\section{Second-neighbour interactions and same-side runs of $\mathrm{PH_2}$ on Si(100)}

Consider a long row of $N$ dimers on Si(100). Each dimer holds one $\mathrm{PH_2}$ fragment and one H atom, and the two sides of the row are equivalent. Let $n_i=1$ if the $\mathrm{PH_2}$ fragments on dimers $i$ and $i+1$ lie on the same side, and $n_i=0$ otherwise. The free energy $D$ is counted as positive when it favours a same-side pair, so a repulsive interaction has $D<0$. If fragments interact with nearest neighbours alone, the equilibrium row has
\begin{equation}
p_0=\frac{1}{1+e^{-D/k_BT}},\qquad
L_0=1+e^{D/k_BT},
\end{equation}
where $p_0$ is the same-side probability and $L_0$ the mean run length in dimers. The assumption examined here is the restriction to nearest neighbours.

\subsection*{Where the assumption enters}

A run ends wherever $n_i=0$, so the row contains $1+\sum_i(1-n_i)$ runs. Define the mean run length $L$ as the number of dimers divided by the mean number of runs. For a long row with same-side probability $p$,
\begin{equation}
L=\frac{1}{1-p}.
\end{equation}
This step is a count and holds for any range of interaction. The assumption enters in the calculation of $p$. With nearest-neighbour interactions the statistical weight of a row is
\begin{equation}
\prod_{i=1}^{N-1}x^{n_i},\qquad x=e^{D/k_BT}.
\end{equation}
Each set of $n_i$ corresponds to two arrangements of the fragments, which differ by an exchange of the two sides. The $n_i$ are therefore independent, and each equals 1 with probability $p_0=x/(1+x)$. This gives $L_0=1+x$.

\subsection*{Dropping the assumption}

Let a same-side pair on dimers $i$ and $i+2$ be favoured by a free energy $D_2$, with the same sign convention. These two fragments lie on the same side when $n_i=n_{i+1}$: either the side is kept twice or it is changed twice. With $y=e^{D_2/k_BT}$, each such coincidence contributes a factor $y$, which couples adjacent $n_i$. The weight is now generated by the transfer matrix
\begin{equation}
\mathsf T=\begin{pmatrix} y & \sqrt{x}\\ \sqrt{x} & xy\end{pmatrix},
\end{equation}
whose rows and columns are ordered as $n=0,1$. Each factor $x^{n_i}$ is shared equally between the two matrices that meet at $n_i$. The larger eigenvalue is
\begin{equation}
\lambda=\tfrac12\left[y(1+x)+S\right],\qquad
S=\sqrt{y^2(x-1)^2+4x}.
\end{equation}
All entries of $\mathsf T$ are positive, so $\lambda$ exceeds the other eigenvalue in magnitude and determines the partition function per dimer of a long row. Since $x$ is raised to the number of same-side neighbour pairs,
\begin{equation}
p=x\,\frac{\partial\ln\lambda}{\partial x}
=\frac12\left[1+\frac{y(x-1)}{S}\right].
\end{equation}
The mean run length follows as
\begin{equation}
L=\frac{2}{1-y(x-1)/S}.
\end{equation}

Now expand in $D_2/k_BT=\ln y$ at fixed $x$. At $y=1$, $S=1+x$, and
\begin{equation}
\left.\frac{\partial}{\partial\ln y}\,\frac{y(x-1)}{S}\right|_{y=1}
=\frac{4x(x-1)}{(1+x)^3}.
\end{equation}
At the same point $1-y(x-1)/S=2/(1+x)$, so $L$ changes by $(1+x)^2/2$ times the change of $y(x-1)/S$. Hence
\begin{equation}
L=1+x+\delta L+O\!\left[(D_2/k_BT)^2\right],\qquad
\delta L=\frac{2D_2}{k_BT}\,\frac{x(x-1)}{x+1}.
\end{equation}
Because $(x-1)/(x+1)=\tanh(D/2k_BT)$, the correction relative to the excess of the run length over one dimer is
\begin{equation}
\frac{\delta L}{L_0-1}=\frac{2D_2}{k_BT}\tanh\frac{D}{2k_BT}.
\end{equation}
Its magnitude is below $2|D_2|/k_BT$ for every finite $D$ and nonzero $D_2$.

When both interactions are repulsive, the two factors on the right are negative and the runs become longer. The reason lies in the coincidences $n_i=n_{i+1}$ that $D_2<0$ penalises. For $x<1$ the pair $(0,0)$, two successive changes of side, is more probable in the unperturbed row than the pair $(1,1)$. The penalty thus falls more often on alternation than on same-side runs.

\subsection*{Size for repulsive $\mathrm{PH_2}$ fragments}

Take a row at $T=600$ K with assumed free energies $D=-0.06$ eV and $D_2=-0.01$ eV. The numbers below belong to this model row. They give $x=0.313$ and the following run lengths.

\begin{center}
\begin{tabular}{lc}
\hline
Treatment & Mean run length (dimers)\\
\hline
Nearest neighbours, $L_0$ & 1.313\\
First-order correction, $L_0+\delta L$ & 1.377\\
Full expression for $L$ & 1.378\\
\hline
\end{tabular}
\end{center}

The first correction is $\delta L=0.063$ dimers. This is 4.8\% of $L_0$, but 20\% of the excess $L_0-1$. The same-side probability rises from 0.239 to 0.274 in the full expression. Second-neighbour repulsion therefore weakens the alternation produced by nearest-neighbour repulsion, while opposite-side neighbours remain the majority.

$D_2$ is varied in the figure at fixed $D=-0.06$ eV and $T=600$ K, with the mean run length shown in all three treatments. The full expression rises above $L_0$ for second-neighbour repulsion and falls below it for attraction. The first-order line follows it closely around $D_2=0$ but departs from it towards both ends of the range, and for strong attraction it even drops below the minimum possible run length of one dimer.

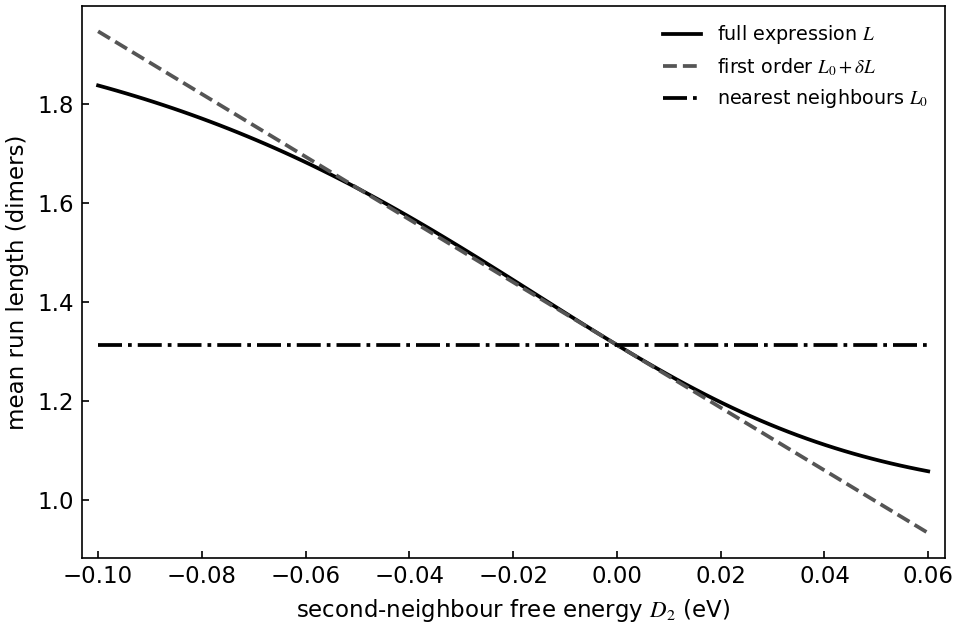

